# How do I differentiate Becke quadrature weights, and why does the atom that owns the grid need its own rule?

I want the frequency of the soft intermolecular stretch of a silane dimer, using analytic gradients of an energy integrated on atom-centred Becke grids. Differentiating the integrand gives one term, but the weights also depend on the nuclear positions, and the points travel with their atoms.

What is the complete derivative? Can it be derived in two independent ways, one of which does not take translational invariance as an input? And is a vanishing net force enough to show that I have included everything?

---

## Definitions and result

Let $N$ nuclei sit at distinct positions $\mathbf R_C$. For a point $\mathbf r$ that is not on a nucleus, define

$$r_C=|\mathbf r-\mathbf R_C|,\qquad \mathbf u_C=\frac{\mathbf r-\mathbf R_C}{r_C},\qquad R_{CK}=|\mathbf R_C-\mathbf R_K|,$$

$$\mathbf e_{CK}=\frac{\mathbf R_C-\mathbf R_K}{R_{CK}},\qquad \mu_{CK}=\frac{r_C-r_K}{R_{CK}}.$$

Both $\mathbf e_{CK}$ and $\mu_{CK}$ change sign when the indices are swapped, and the triangle inequality gives $|\mu_{CK}|\le1$.

Take Becke's cutoff function without atomic size adjustments. With $p(x)=\tfrac32x-\tfrac12x^3$, $p_1=p(\mu)$ and $p_2=p(p_1)$,

$$s(\mu)=\tfrac12\,[1-p(p_2)],\qquad s'(\mu)=-\tfrac{27}{16}(1-\mu^2)(1-p_1^2)(1-p_2^2).$$

The polynomial $p$ is odd and rises from $-1$ to $1$ on $[-1,1]$. Hence $s(\mu)+s(-\mu)=1$, and $s$ is positive on this interval except at $\mu=1$, where $s=s'=0$. The cell functions and weights are

$$P_C=\prod_{K\ne C}s(\mu_{CK}),\qquad Z=\sum_CP_C,\qquad w_A=\frac{P_A}{Z}.\tag{1}$$

For the nucleus nearest to the point, every $\mu_{CK}\le0$. Its cell function is therefore at least $2^{1-N}$, so $Z>0$.

Atom $A$ owns the points $\mathbf r_{Ag}=\mathbf R_A+\boldsymbol\xi_{Ag}$. The offsets $\boldsymbol\xi_{Ag}$ and the single-centre quadrature weights $q_{Ag}$ are constants. The energy is

$$E=\sum_A\sum_g q_{Ag}\,w_A(\mathbf r_{Ag})\,f(\mathbf r_{Ag}),\tag{2}$$

where the integrand $f$ also depends on the nuclear positions. In a self-consistent-field gradient, $f$ is the exchange-correlation energy density at fixed density matrix, and this dependence comes from the atom-centred basis functions.

Three derivatives must be kept apart:

- $\nabla$ acts on $\mathbf r$ with the nuclei fixed.
- $\partial_B$ acts on $\mathbf R_B$ with $\mathbf r$ and the other nuclei fixed.
- $\mathcal D_B$ acts on $\mathbf R_B$ with the point carried along by its owner $A$.

The result is

$$\frac{dE}{d\mathbf R_B}=\underbrace{\sum_{A,g}q_{Ag}\,w_A\,\partial_Bf}_{\mathbf I_B}+\underbrace{\sum_gq_{Bg}\,w_B\,\nabla f}_{\mathbf G_B}+\underbrace{\sum_{A,g}q_{Ag}\,f\,\mathcal D_Bw_A}_{\mathbf W_B},\tag{3}$$

with each summand evaluated at its own grid point. These are the integrand, grid-motion and weight terms. The weight derivatives are

$$\mathcal D_Bw_A=w_A\Big[\partial_B\ln P_A-\sum_Cw_C\,\partial_B\ln P_C\Big]\qquad(B\ne A),\tag{4}$$

$$\mathcal D_Aw_A=-\sum_{B\ne A}\mathcal D_Bw_A.\tag{5}$$

## Derivation 1: logarithmic differentiation and a symmetry

**Chain rule.** A point of grid $A$ follows $\mathbf R_B$ if $B=A$ and stays put otherwise. For any function evaluated at that point,

$$\mathcal D_B=\partial_B+\delta_{AB}\nabla.$$

Apply this to the product in (2):

$$\mathcal D_B(w_Af)=w_A\,\partial_Bf+\delta_{AB}\,w_A\nabla f+f\,\mathcal D_Bw_A.$$

Multiplying by $q_{Ag}$ and summing gives (3).

**Normalisation.** Suppose every $P_C$ is positive at the point. Then $\ln w_A=\ln P_A-\ln Z$, and

$$\partial_B\ln Z=\frac1Z\sum_CP_C\,\partial_B\ln P_C=\sum_Cw_C\,\partial_B\ln P_C.$$

For $B\ne A$ we have $\mathcal D_B=\partial_B$, so $\mathcal D_Bw_A=w_A\,\partial_B\ln w_A$, which is (4).

**Geometry.** The elementary derivatives are $\partial_Br_B=-\mathbf u_B$ and $\partial_BR_{BK}=\mathbf e_{BK}$. The quotient rule gives

$$\partial_B\mu_{BK}=-\mathbf a_{BK},\qquad\partial_B\mu_{KB}=+\mathbf a_{BK},\qquad\mathbf a_{BK}=\frac{\mathbf u_B+\mu_{BK}\mathbf e_{BK}}{R_{BK}}.$$

A ratio $\mu_{CK}$ with neither index equal to $B$ does not depend on $\mathbf R_B$. Thus every factor of $P_B$ contains $\mathbf R_B$, while any other $P_C$ contains it in one factor. With $t=s'/s$,

$$\partial_B\ln P_B=-\sum_{K\ne B}t(\mu_{BK})\,\mathbf a_{BK},\qquad\partial_B\ln P_C=t(\mu_{CB})\,\mathbf a_{BC}\quad(C\ne B).\tag{6}$$

Equations (4) and (6) give the derivative with respect to every nucleus other than the owner.

**The owner.** Shifting the point and all nuclei by a common vector leaves every distance, and hence $w_A$, unchanged. To first order in the shift,

$$\nabla w_A+\sum_B\partial_Bw_A=0.$$

Therefore

$$\mathcal D_Aw_A=\partial_Aw_A+\nabla w_A=-\sum_{B\ne A}\partial_Bw_A,$$

which is (5). Setting $B=A$ on the right of (4) would give $\partial_Aw_A$ and miss $\nabla w_A$. That is why the owner needs its own rule.

## Derivation 2: a stationary Lagrangian

This route uses neither logarithms nor a symmetry argument. Take one point of grid $A$ and drop its labels. Treat its position $\mathbf x$, the ratios $\mu_{CK}$ for all ordered pairs, the cell functions $P_C$ and the weight $w$ as independent variables. Impose their definitions with multipliers $\boldsymbol\eta$, $\beta_{CK}$, $\gamma_C$ and $\lambda$:

$$\begin{aligned}\mathcal L={}&w\,f(\mathbf x)-\lambda\Big(w\sum_CP_C-P_A\Big)-\sum_C\gamma_C\Big(P_C-\prod_{K\ne C}s(\mu_{CK})\Big)\\&-\sum_C\sum_{K\ne C}\beta_{CK}\Big(R_{CK}\,\mu_{CK}-|\mathbf x-\mathbf R_C|+|\mathbf x-\mathbf R_K|\Big)\\&-\boldsymbol\eta\cdot(\mathbf x-\mathbf R_A-\boldsymbol\xi).\end{aligned}$$

When the constraints hold, $\mathcal L=w_Af$ for any multipliers. Choose the multipliers so that $\mathcal L$ is stationary in $w$, $P_C$, $\mu_{CK}$ and $\mathbf x$. The responses of these variables then drop out of the total derivative, and the responses of the multipliers are multiplied by vanishing constraints. The total derivative of $w_Af$ thus equals the explicit derivative of $\mathcal L$.

**Multipliers.** Stationarity in $w$ gives $\lambda=f/Z$. Stationarity in $P_C$ then gives

$$\gamma_C=\frac fZ\,(\delta_{AC}-w_A).$$

Let $P_C^{(K)}$ be the product $P_C$ with the factor $s(\mu_{CK})$ left out. Stationarity in $\mu_{CK}$ reads $\beta_{CK}R_{CK}=\gamma_C\,s'(\mu_{CK})P_C^{(K)}$, so

$$\beta_{CK}=f\,b_{CK},\qquad b_{CK}=\frac{(\delta_{AC}-w_A)\,s'(\mu_{CK})\,P_C^{(K)}}{Z\,R_{CK}}.\tag{7}$$

Define

$$T_{CK}=b_{CK}-b_{KC},\qquad\tau_C=\sum_{K\ne C}T_{CK}.$$

Collecting the coefficient of each distance turns the second line of $\mathcal L$ into

$$\sum_Cf\,\tau_C\,|\mathbf x-\mathbf R_C|-\sum_{C<K}f\,T_{CK}\,\mu_{CK}\,R_{CK}.$$

Here $f\tau_C$ and $fT_{CK}$ are combinations of multipliers and are held fixed in partial derivatives. Stationarity in $\mathbf x$ now gives

$$\boldsymbol\eta=w_A\nabla f+f\sum_C\tau_C\,\mathbf u_C.$$

**Explicit derivative.** The position $\mathbf R_B$ appears in $f$, in $|\mathbf x-\mathbf R_B|$, in the distances $R_{BK}$ and, if $B=A$, in the last constraint. Hence

$$\frac{d(w_Af)}{d\mathbf R_B}=w_A\,\partial_Bf-f\,\tau_B\mathbf u_B-f\sum_{K\ne B}T_{BK}\,\mu_{BK}\,\mathbf e_{BK}+\delta_{AB}\,\boldsymbol\eta.$$

Insert $\boldsymbol\eta$, multiply by $q_{Ag}$ and sum over the points. The result is (3), with the coefficient of $f$ equal to

$$\mathcal D_Bw_A=\delta_{AB}\sum_C\tau_C\,\mathbf u_C-\sum_{K\ne B}T_{BK}\,(\mathbf u_B+\mu_{BK}\mathbf e_{BK}).\tag{8}$$

Choosing $f=1$ confirms that this coefficient is the total derivative of the weight. Equation (8) covers every $B$, the owner included.

**Recovering (5).** Sum (8) over $B$. The terms $T_{BK}\mathbf u_B$ add up to $\sum_B\tau_B\mathbf u_B$ and cancel the first sum. The product $T_{BK}\,\mu_{BK}\,\mathbf e_{BK}$ has three antisymmetric factors, so it is antisymmetric and cancels in pairs. Thus $\sum_B\mathcal D_Bw_A=0$, and translational invariance comes out as a result.

**Recovering (4).** Where $P_C>0$, we can write $s'(\mu_{CK})P_C^{(K)}=t(\mu_{CK})P_C$. Since $(\delta_{AC}-w_A)w_C=w_A(\delta_{AC}-w_C)$, equation (7) becomes

$$R_{CK}\,b_{CK}=w_A(\delta_{AC}-w_C)\,t(\mu_{CK}).$$

For $B\ne A$, equation (8) then reads

$$\mathcal D_Bw_A=w_A\sum_{K\ne B}\Big[w_B\,t(\mu_{BK})+(\delta_{AK}-w_K)\,t(\mu_{KB})\Big]\mathbf a_{BK}.$$

This is (4) with (6) inserted, so the two routes agree.

## What each route assumes

**Both routes** assume distinct nuclei, no grid point on a nucleus and a continuously differentiable $f$. They also assume a fixed set of points with constant $q_{Ag}$ and $\boldsymbol\xi_{Ag}$, so that each grid translates rigidly without turning or rescaling. Neither assumes that the quadrature is accurate: (3) is the derivative of the finite sum (2) for a grid of any size.

**Route 1** needs two further premises. The logarithms require $P_C>0$ for all $C$, and the owner's term requires that $w_A$ be invariant under a common translation. Its proofs of (4) and (5) hold for any differentiable cell functions with these properties, because the product form enters first in (6).

Positivity excludes the points with $\mu_{CK}=1$. They satisfy $r_C=r_K+R_{CK}$, so they lie on the line from nucleus $C$ through nucleus $K$, beyond $K$.

**Route 2** needs the explicit constraints, and these must determine the variables as differentiable functions of the nuclear positions. In the order $\mathbf x,\mu,P,w$, their Jacobian is triangular with diagonal entries $1$, $R_{CK}$, $1$ and $Z$. All are positive, so the implicit function theorem applies even where some $P_C$ vanishes.

Route 2 therefore supplies the rule for the excluded points. If $\mu_{CK}=1$, then $b_{CK}=0$ because $s'(1)=0$, and every other $b_{CJ}$ vanishes because it contains the factor $s(1)=0$. A centre with $P_C=0$ is simply omitted from the sum in (4). If $P_A=0$, then $w_A=0$ makes the remaining coefficients in (7) vanish too, and $\mathcal D_Bw_A=0$ for every $B$.

## Why zero net force is not a sufficient check

Suppose $f$ is invariant under a common translation, so that $\nabla f+\sum_B\partial_Bf=0$. Then

$$\sum_B\mathbf I_B=-\sum_{A,g}q_{Ag}\,w_A\nabla f,\qquad\sum_B(\mathbf I_B+\mathbf G_B)=0,\qquad\sum_B\mathbf W_B=0.$$

The integrand term leaves a net force equal to the quadrature of $\nabla f$. The grid-motion term cancels it on any grid, while the weight terms sum to zero among themselves by (5). A gradient that keeps $\mathbf G_B$ and omits $\mathbf W_B$ therefore passes the test.

To see what that omission costs, refine the grids so that the sums converge to integrals, with $f$ decaying fast enough for surface terms to vanish. At a common point $\sum_Aw_A=1$, so $\sum_A\partial_Bw_A=0$. Integration by parts then gives

$$\mathbf G_B\to-\int f\,\nabla w_B\,d^3r,\qquad\mathbf W_B\to+\int f\,\nabla w_B\,d^3r.\tag{9}$$

The sum $\mathbf G_B+\mathbf W_B$ tends to zero. Omitting both terms makes an error that disappears on refinement, whereas omitting one of them leaves the integral in (9).

Rotations behave differently, because the offsets do not turn with the nuclei. If $F=w_Af$ is invariant under a common rotation of point and nuclei, then $\mathbf r\times\nabla F+\sum_B\mathbf R_B\times\partial_BF=0$. Using $\mathcal D_B=\partial_B+\delta_{AB}\nabla$ gives

$$\sum_B\mathbf R_B\times\frac{dE}{d\mathbf R_B}=-\sum_{A,g}q_{Ag}\,\boldsymbol\xi_{Ag}\times\nabla(w_Af).$$

The right side measures how (2) depends on the orientation of the grids, and it remains in the complete gradient.

## The soft stretch of a model dimer

Represent each molecule by one Becke centre of mass $M$ = 32 amu, with centre 1 at the origin and centre 2 at $z=R$. Take the potential

$$U(R)=\tfrac12k(R-R_0)^2+E(R),$$

where $E$ is the quadrature of

$$f=\phi(r_1)+\phi(r_2),\qquad\phi(r)=-\frac{\varepsilon}{\pi^{3/2}\sigma^3}\,e^{-r^2/\sigma^2}.$$

The assumed parameters are $k$ = 3 N/m, $R_0$ = 4 Å, $\varepsilon$ = 10 eV and $\sigma$ = 1.2 Å. The results below belong to this model and are not properties of silane. The integral of $f$ is $-2\varepsilon$ at every separation, so any dependence of $E$ on $R$ is quadrature error.

On each centre use 15 shells $\rho_i=(i-\tfrac12)h$ with $h$ = 0.4 Å. Use six polar angles $\theta_j=(2j-1)\pi/12$, measured from the direction of the partner. Axial symmetry reduces the azimuthal sum to a factor $2\pi$. The midpoint rule in $\rho$ and Fejér's first rule in $\cos\theta$ give

$$q_{ij}=\frac{2\pi h\rho_i^2}{3}\Big(1-\tfrac23\cos2\theta_j-\tfrac2{15}\cos4\theta_j\Big).$$

For each point define

$$d=\sqrt{\rho^2+R^2-2\rho R\cos\theta},\qquad\mu=\frac{\rho-d}{R},\qquad\chi=\frac{R-\rho\cos\theta}{d}.$$

With two centres $Z=1$, so the owner's weight is $s(\mu)$. The two grids are mirror images. The energy and the $z$ components of the three terms for $B=2$ are therefore

$$\begin{aligned}E&=2\sum_{ij}q_{ij}\,s(\mu)\,[\phi(\rho)+\phi(d)],\\I&=\sum_{ij}q_{ij}\,s(\mu)\,[\chi\,\phi'(d)+\cos\theta\,\phi'(\rho)],\\G&=\sum_{ij}q_{ij}\,s(\mu)\,[\chi\,\phi'(d)-\cos\theta\,\phi'(\rho)],\\W&=-\frac2R\sum_{ij}q_{ij}\,s'(\mu)\,(\chi+\mu)\,[\phi(\rho)+\phi(d)].\end{aligned}$$

Half of $W$ comes from grid 1 through (4), and half from grid 2 through (5).

The plot below shows the $z$ components of the weight derivatives for a point of grid 1 on the axis between the centres, where $\mu=2z/R-1$, at $R$ = 4 Å. The owner's derivative $\mathcal D_1w_1=(1+\mu)\,s'(\mu)/R$ is the negative of $\mathcal D_2w_1$, as (5) requires. Setting $B=A$ in (4) would instead give $\partial_1w_1=-(1-\mu)\,s'(\mu)/R$, which has the wrong sign here because it misses $\nabla w_1=2s'(\mu)/R$.

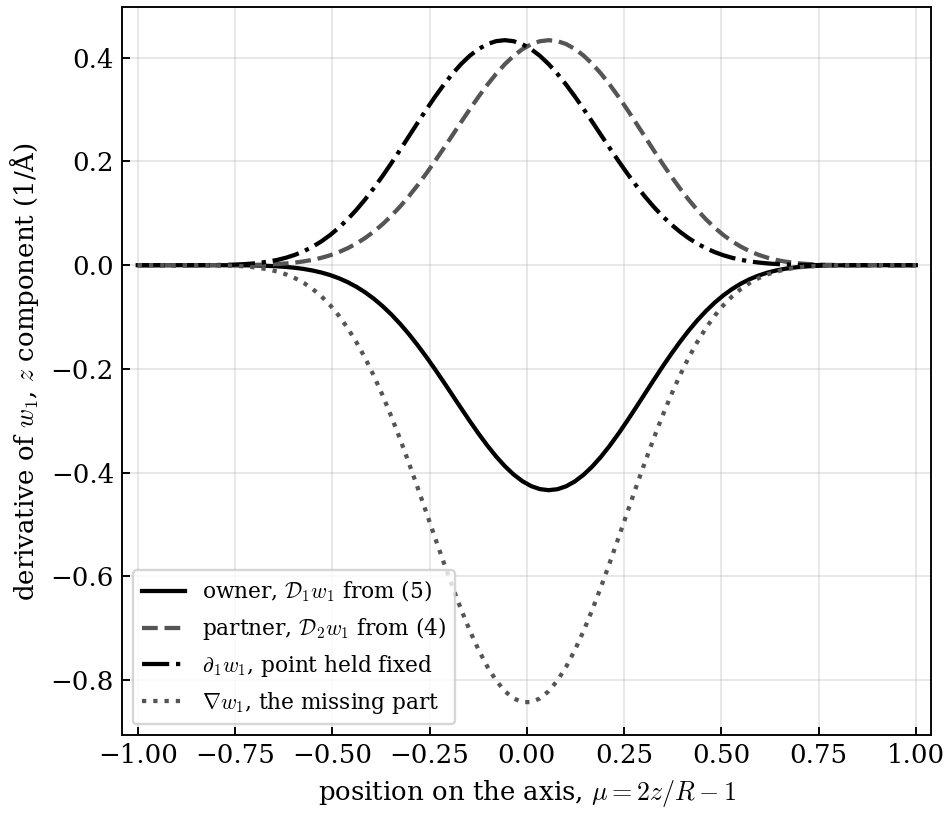

The table gives each candidate gradient at $R_0$ and its slope $\kappa$ with respect to $R$, taken by central differences with a step of 0.002 Å. The last row uses first and second differences of $E$ itself.

| Gradient | Value (meV/Å) | Slope $\kappa$ (meV/Å²) |
|---|---|---|
| $I$ | −31.8 | 3.63 |
| $I+G$ | 1040 | −904 |
| $I+G+W$ | −31.3 | −111 |
| Differences of $E$ | −31.3 | −111 |

The complete gradient reproduces the differences of $E$. The terms $G$ and $W$ cancel to less than a tenth of $G$, which is the finite-grid form of the cancellation in (9).

With reduced mass $M/2$ and speed of light $c$, define the harmonic wavenumber at the fixed separation $R_0$ by

$$\tilde\nu=\frac1{2\pi c}\sqrt{\frac{k+\kappa}{M/2}}.$$

Without quadrature error, $\kappa=0$ and $\tilde\nu$ = 56.41 cm⁻¹. The complete gradient gives 35.97 cm⁻¹, the value that belongs to the discretised energy, grid error included. The integrand term alone gives 56.96 cm⁻¹, which belongs to neither energy. The combination $I+G$ has zero net force, yet it makes $k+\kappa$ negative and turns the stretch into an imaginary mode.